# Reaction-field parameters from the energies of one site pair

## Problem

A simulation of rigid three-site SPC water treats electrostatics by a reaction field. The cutoff radius $r_c$ and the relative permittivity $\varepsilon_{\rm rf}$ of the surrounding continuum are unknown. The site charges are assumed parameters of the model: $q_{\rm O}$ = −0.82 $e$ and $q_{\rm H}$ = 0.41 $e$.

The Coulomb energy $V$ between the oxygen site of one molecule and one hydrogen site of another is given at $N=5$ separations. The readings are made for this exercise and rounded to a step $h$ = 0.001 kJ/mol.

| $n$ | $r_n$ (nm) | $V_n$ (kJ/mol) |
|---|---|---|
| 1 | 0.3 | −106.808 |
| 2 | 0.5 | −45.856 |
| 3 | 0.7 | −21.158 |
| 4 | 0.9 | −8.986 |
| 5 | 1.1 | −2.872 |

One further reading is made up in the same way. As the pair is drawn apart, the radial force reaches $F_c$ = −0.581 kJ/(mol nm) just before it drops to zero. Its rounding step is $h_F$ = 0.001 kJ/(mol nm). The separation at the drop is not recorded.

Tasks:

1. Infer $\varepsilon_{\rm rf}$ and $r_c$ from the energies alone.
2. Carry the rounding errors through to both parameters.
3. Repeat with the force reading included.

**Conventions.** SI units, $f=1/(4\pi\varepsilon_0)$, and $\varepsilon\equiv\varepsilon_{\rm rf}\ge 1$. A positive radial force is repulsive. The pair strength is $A=fq_iq_j$. Energies and forces are quoted per mole of pairs, so that here $A$ = -46.7101 kJ nm/mol.

**Error model.** Rounding errors are taken as independent and uniform over one step. Their variance is

$$\frac1h\int_{-h/2}^{h/2}t^2\,dt=\frac{h^2}{12}.$$

Separations and charges carry no error. A value after $\pm$ is one standard error, propagated to first order.

## 1. Forward model

Premises:

- Site $i$ sits at the centre of a sphere of radius $r_c$ that holds point charges in vacuum.
- Outside lies a uniform, linear, ion-free dielectric of permittivity $\varepsilon$, which responds instantly.
- The cutoff acts site by site. Each site feels the field at the centre of its own sphere, and pairs with $r>r_c$ do not interact.

Put a charge $q_j$ at distance $r<r_c$ from the centre. Let a field point have radius $s$ and angle $\theta$ from the direction of $q_j$. The potential of the polarised dielectric is regular inside the sphere, hence a sum of terms $s^lP_l(\cos\theta)$. All terms with $l\ne1$ have zero gradient at $s=0$, and the spherical boundary does not mix different $l$. It is therefore enough to solve for $l=1$:

$$\phi_{\rm in}=fq_j\left(\frac{r}{s^2}+Bs\right)\cos\theta\quad(r<s<r_c),\qquad \phi_{\rm out}=fq_j\,\frac{C}{s^2}\cos\theta .$$

Continuity of the potential and of the normal displacement at $s=r_c$ requires

$$\frac{r}{r_c^2}+Br_c=\frac{C}{r_c^2},\qquad -\frac{2r}{r_c^3}+B=-\frac{2\varepsilon C}{r_c^3}.$$

Eliminating $C$ gives $B=-2kr$, with

$$k=\frac{\varepsilon-1}{(2\varepsilon+1)\,r_c^3}.\tag{1}$$

Sum over the charges in the sphere. With their dipole moment $\mathbf M=\sum_jq_j\mathbf r_j$ taken about the centre, the reaction field there is

$$\mathbf E_{\rm rf}=2fk\,\mathbf M=f\,\frac{2(\varepsilon-1)}{2\varepsilon+1}\,\frac{\mathbf M}{r_c^3}.$$

This field is additive in $j$. The share of charge $j$ points along $q_j\mathbf r_j$, opposite to its direct Coulomb field at the centre. The radial pair force is thus

$$F(r)=A\left(\frac1{r^2}-2kr\right).$$

Fix the zero of energy by $V(r_c)=0$. Then $V(r)=\int_r^{r_c}F(s)\,ds$, which is the **reaction-field pair potential**

$$V(r)=A\left(\frac1r+kr^2-c\right),\qquad c=\frac1{r_c}+kr_c^2=\frac{3\varepsilon}{(2\varepsilon+1)\,r_c},\tag{2}$$

for $r<r_c$, with $V=0$ beyond. The force just inside the cutoff is

$$F_c=\frac{3A}{(2\varepsilon+1)\,r_c^2}.\tag{3}$$

The energy is continuous at $r_c$. The force jumps for every finite $\varepsilon$, and the jump tends to zero as $\varepsilon\to\infty$.

## 2. Linear step: from the energies to $k$ and $c$

All five energies are non-zero, so all five separations lie inside the cutoff. Define

$$x_n=r_n^2,\qquad y_n=\frac{V_n}{A}-\frac1{r_n}.$$

By (2) the points lie on the line $y=kx-c$. Each $y_n$ has the same standard error, $\sigma_y=h/(\sqrt{12}\,|A|)$ = 6.2 × 10⁻⁶ nm$^{-1}$. Unweighted least squares, with bars for means, gives

$$k=\frac1S\sum_n(x_n-\bar x)\,y_n,\qquad c=k\bar x-\bar y,\qquad S=\sum_n(x_n-\bar x)^2 .$$

Here $\bar x$ = 0.570 nm$^2$ and $S$ = 0.8064 nm$^4$. The fit yields

- $k$ = 0.177780 nm$^{-3}$,
- $c$ = 1.062724 nm$^{-1}$.

| $n$ | $x_n$ (nm$^2$) | $y_n$ (nm$^{-1}$) | $V_n-V_{\rm fit}$ (J/mol) |
|---|---|---|---|
| 1 | 0.09 | -1.046719 | -0.25 |
| 2 | 0.25 | -1.018285 | 0.27 |
| 3 | 0.49 | -0.975607 | -0.23 |
| 4 | 0.81 | -0.918733 | 0.48 |
| 5 | 1.21 | -0.847605 | -0.26 |

Every residual is smaller than $h/2$: after rounding, the fitted potential reproduces all five readings.

## 3. Nonlinear step: from $k$ and $c$ to $\varepsilon$ and $r_c$

The ratio $k/c^3$ is free of $r_c$. From (1), (2) and $(\varepsilon-1)(2\varepsilon+1)^2=4\varepsilon^3-3\varepsilon-1$,

$$D\equiv4-\frac{27k}{c^3}=3u^2+u^3,\qquad u=\frac1\varepsilon .\tag{4}$$

The right side rises monotonically from 0 to 4 on $0\le u\le1$. So each $D$ in this range has one solution, and $D=0$ is the conducting boundary $\varepsilon=\infty$. A fit with $D<0$ or $D>4$ matches no admissible $\varepsilon$.

Substituting $u=2\cos\psi-1$ turns (4) into $D=2+2\cos3\psi$, with $0\le\psi\le\pi/3$. Hence

$$u=2\cos\left[\frac13\arccos\left(\frac D2-1\right)\right]-1,\qquad r_c=\frac{3}{(2+u)\,c}.\tag{5}$$

The data give $D$ = 7.00 × 10⁻⁴, and from it $\varepsilon$ = 65.6 and $r_c$ = 1.4008 nm.

Equation (4) has no term linear in $u$. Near the conducting limit, a first-order change of $u$ is absorbed by a shift of $r_c$ that leaves both $k$ and $c$ unchanged. With $r_c$ shifted in this way, the energies inside the cutoff change in second order in $1/\varepsilon$.

## 4. Error propagation

### Errors of the fitted line

Write the fitted line as $\hat y(x)=\bar y+k(x-\bar x)$. It is linear in the data, so errors $\delta y_n$ shift it by

$$\delta\hat y(x)=x\,\delta k-\delta c=\sum_nw_n(x)\,\delta y_n,\qquad w_n(x)=\frac1N+\frac{(x-\bar x)(x_n-\bar x)}{S}.$$

The $\delta y_n$ are independent and $\sum_n(x_n-\bar x)=0$. Therefore

$$\langle\delta\hat y(x)\,\delta\hat y(x')\rangle=\sigma_y^2\left[\frac1N+\frac{(x-\bar x)(x'-\bar x)}{S}\right].\tag{6}$$

Let $\sigma_{\hat y}(x)$ be the square root of (6) at $x'=x$. The slope has $\sigma_k=\sigma_y/\sqrt S$ and the intercept has $\sigma_c=\sigma_{\hat y}(0)$. In relative terms, $\sigma_k/k$ = 3.9 × 10⁻⁵ and $\sigma_c/c$ = 4.5 × 10⁻⁶.

### Permittivity

Differentiate the definition of $D$:

$$\delta D=-\frac{27}{c^3}\left(\delta k-\frac{3k}{c}\,\delta c\right)=-\frac{81k}{c^4}\,\delta\hat y(x_*),\qquad x_*=\frac{c}{3k}=\frac{\varepsilon\,r_c^2}{\varepsilon-1}.\tag{7}$$

The correlated errors of $k$ and $c$ enter through one number, the error of the line at $x_*$. Since $x_*>r_c^2$, this point lies beyond every usable separation, and the line has to be extrapolated. Here $x_*$ = 1.99 nm$^2$, $\sigma_{\hat y}(x_*)$ = 1.0 × 10⁻⁵ nm$^{-1}$ and $\sigma_D$ = 1.1 × 10⁻⁴.

From (4), $dD/d\varepsilon=-3(2\varepsilon+1)/\varepsilon^4$. From (1) and (2), $81k/c^4=(\varepsilon-1)(2\varepsilon+1)^3r_c/\varepsilon^4$. Together with (7),

$$\delta\varepsilon=\frac13(\varepsilon-1)(2\varepsilon+1)^2\,r_c\;\delta\hat y(x_*).\tag{8}$$

The amplification factor grows as $\varepsilon^3$ for large $\varepsilon$. The standard error is $\sigma_\varepsilon$ = 5.4, or 8.2 % of the estimate.

### Cutoff radius

The cutoff is a zero of $1/r+kr^2-c$. Varying this condition gives

$$\left(-\frac1{r_c^2}+2kr_c\right)\delta r_c+\delta\hat y(r_c^2)=0 .$$

The bracket equals $-F_c/A$, so by (3)

$$\delta r_c=\frac13(2\varepsilon+1)\,r_c^2\;\delta\hat y(r_c^2).\tag{9}$$

This gives $\sigma_{r_c}$ = 0.0009 nm. The prefactors in (8) and (9) are positive, so the correlation coefficient of $\varepsilon$ and $r_c$ is that of $\delta\hat y(x_*)$ and $\delta\hat y(r_c^2)$. By (6) it is 0.99998: an overestimate of $\varepsilon$ goes with an overestimate of $r_c$.

### Worst case

Rounding errors are bounded, $|\delta y_n|\le h/(2|A|)$. To first order in $\delta k$ and $\delta c$, and without the premise of independence,

$$|\delta D|\le\Delta=\frac{81k}{c^4}\,\frac{h}{2|A|}\sum_n|w_n(x_*)| .$$

Here $\Delta$ = 3.7 × 10⁻⁴, which is smaller than $D$. The energies thus exclude a conducting boundary. Inserting $D\pm\Delta$ into (5) confines $\varepsilon$ between 53 and 95. The interval reaches farther above the estimate than below it.

The error $\sigma_D$ is proportional to $h$. A step ten times larger gives $\sigma_D$ = 0.0011, which exceeds the $D$ found here. At that rounding, this $D$ would lie within one standard error of the conducting limit.

## 5. Adding the force reading

Combine (3) with $c$ from (2). The cutoff cancels again:

$$G\equiv\frac{3F_c}{Ac^2}=\frac{2\varepsilon+1}{\varepsilon^2}=2u+u^2,\qquad u=\sqrt{1+G}-1.\tag{10}$$

Unlike $D$, the quantity $G$ is of first order in $u$, and it is formed without a subtraction. With the fitted $c$, $G$ = 0.03304. The cutoff follows from $r_c=3/[(2+u)c]$ as before.

Differentiating (10) gives

$$\delta u=\frac{u(2+u)}{2(1+u)}\left(\frac{\delta F_c}{F_c}-\frac{2\,\delta c}{c}\right).$$

Insert this into $\delta\varepsilon/\varepsilon=-\delta u/u$ and $\delta r_c/r_c=-\delta c/c-\delta u/(2+u)$:

$$\frac{\delta\varepsilon}{\varepsilon}=-\frac{2\varepsilon+1}{2(\varepsilon+1)}\left(\frac{\delta F_c}{F_c}-\frac{2\,\delta c}{c}\right),\qquad \frac{\delta r_c}{r_c}=-\frac{\varepsilon}{\varepsilon+1}\,\frac{\delta c}{c}-\frac{1}{2(\varepsilon+1)}\,\frac{\delta F_c}{F_c}.\tag{11}$$

The force reading is independent of the energies, so the two contributions add in quadrature. With $\sigma_F=h_F/\sqrt{12}$, its relative error is $\sigma_F/|F_c|$ = 5.0 × 10⁻⁴.

The factor $(2\varepsilon+1)/[2(\varepsilon+1)]$ is below 1, so the relative error of the force passes to $\varepsilon$ without amplification. The result is $\varepsilon$ = 61.03 $\pm$ 0.03. One force reading reduces the standard error of $\varepsilon$ by a factor of 180.

## 6. Why the data refer to a site pair

Take two neutral molecules $a$ and $b$ with dipole moments $\boldsymbol\mu_a$ and $\boldsymbol\mu_b$, and let all their site pairs lie inside the cutoff. Sum (2) over $i\in a$ and $j\in b$.

The constant $c$ drops out, because $\sum_{ij}q_iq_j=0$. In $r_{ij}^2=r_i^2+r_j^2-2\,\mathbf r_i\cdot\mathbf r_j$ the first two terms drop out for the same reason. What remains is

$$U_{ab}=f\sum_{ij}\frac{q_iq_j}{r_{ij}}-2fk\;\boldsymbol\mu_a\cdot\boldsymbol\mu_b .$$

Such dimer energies determine $k$ and do not depend on $c$. By (1), each $\varepsilon>1$ gives this $k$ with the cutoff

$$r_c=\left[\frac{\varepsilon-1}{(2\varepsilon+1)\,k}\right]^{1/3}\le(2k)^{-1/3}.$$

Every $\varepsilon$ whose $r_c$ exceeds the largest site–site separation in the data fits the dimer energies equally well. For the present $k$ the upper bound on $r_c$ is 1.4115 nm. A single site pair has $q_iq_j\ne0$, which keeps $c$ in the data and makes the two parameters separable.

## 7. Answer

| Data used | $\varepsilon_{\rm rf}$ | $r_c$ (nm) |
|---|---|---|
| five energies | 65.6 $\pm$ 5.4 | 1.4008 $\pm$ 0.0009 |
| energies and $F_c$ | 61.03 $\pm$ 0.03 | 1.399997 $\pm$ 0.000008 |

The readings were generated from (2) and (3) with $\varepsilon_{\rm rf}$ = 61 and $r_c$ = 1.4 nm, and then rounded. Each of the four estimates lies within one standard error of its generating value.

A gap that widens with the permittivity separates the two curves of the relative error $\sigma_\varepsilon/\varepsilon$, drawn from (8) and (11) for $r_c$ = 1.4 nm with the same five separations and rounding steps. At large $\varepsilon$ this error grows as $\varepsilon^2$ for the energies alone, but only as $\varepsilon$ once the force reading is included. As the upper curve nears $\sigma_\varepsilon=\varepsilon$, first-order propagation fails and the energies no longer distinguish the continuum from a conductor.

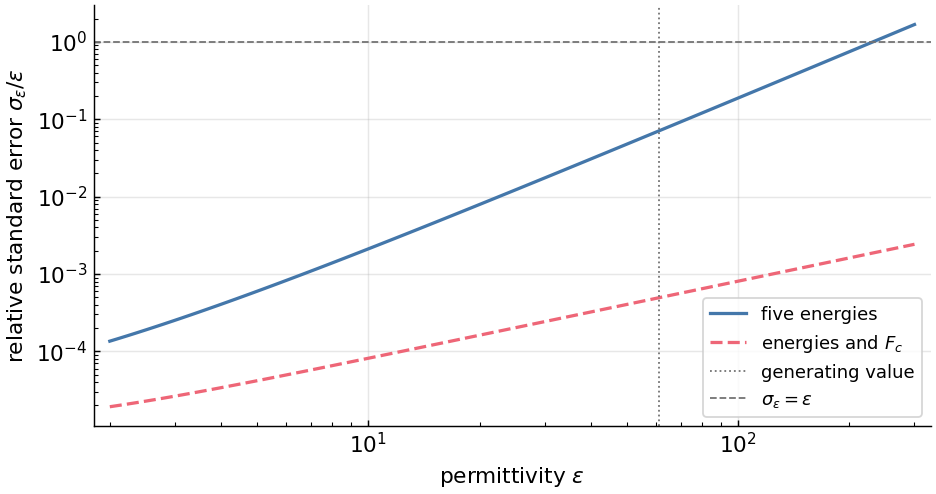

